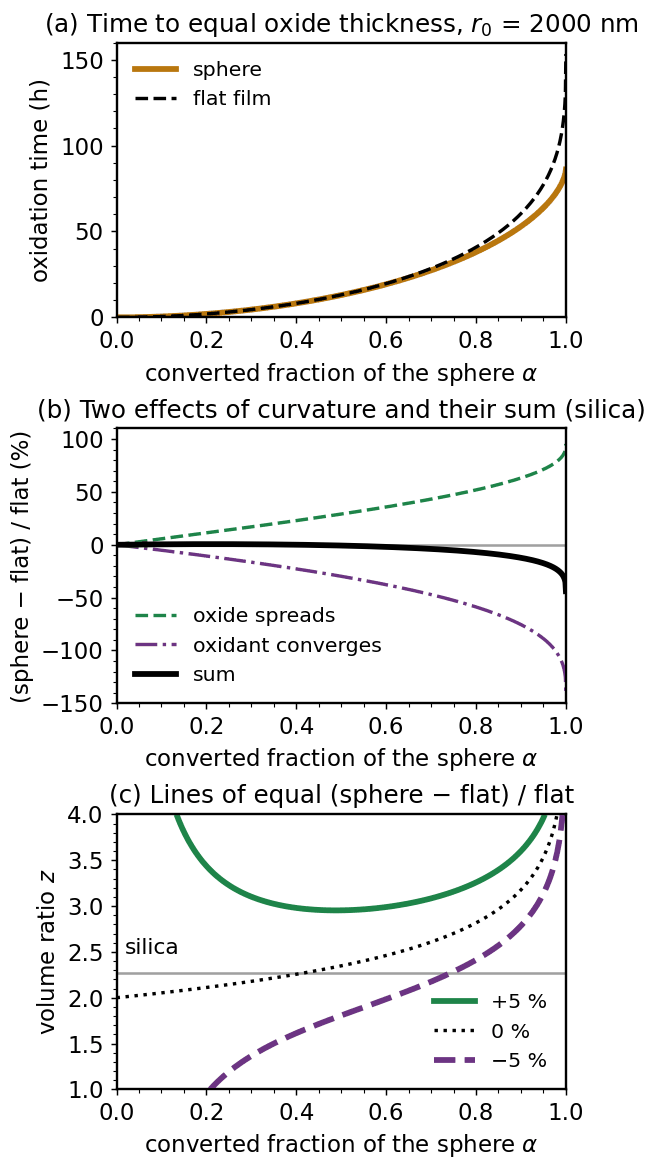

**1. For how long can a silicon sphere be treated as a flat film?**

The flat-film formula is $t = X^2/B$, with $X$ the oxide thickness and $B$ the parabolic rate constant. Here it is given the sphere's own thickness and compared with a diffusion model of the sphere, using rough constants for dry oxygen at 1473 K. In panel (c), follow the grey silica line to the right. It never touches the green +5 % line and meets the purple −5 % line near $\alpha = 0.75$. Up to three-quarters conversion, then, curvature costs at most 5 % in time.

That is the curvature error alone. Both times omit the reaction at the silicon surface, which would add roughly 28 % at $\alpha = 0.1$ but only 4 % at 0.9.

**2. Is curvature weak over this range?**

No. At $\alpha = 0.5$ in panel (b), compare either coloured curve with the black one. Oxide pushed outward covers a larger area, so a given thickness consumes more silicon and takes longer. Oxidant converging on a shrinking core speeds the reaction. The two effects are large and nearly cancel.

**3. Does the range carry over to another oxide?**

That depends on its volume ratio $z$, oxide formed per solid consumed. For thin shells, spreading grows as $2(z-1)$ and convergence as $z$, so they balance at $z = 2$, where the dotted line starts. At $z = 1.5$ convergence wins early: the purple line is reached near $\alpha = 0.35$, less than half silica's range. At $z = 2.5$ stronger spreading offsets convergence for longer, and the range extends past $\alpha = 0.8$.

**4. Which $z$ gives the longest unbroken 5 % range?**

Not 2, but a value just below the lowest point of the green curve. Read its height, then go right to the purple line: the formula holds to just over $\alpha = 0.9$. With a slightly larger $z$, the path cuts through the green bowl, and the formula fails in mid-reaction, recovers, then fails again near the end.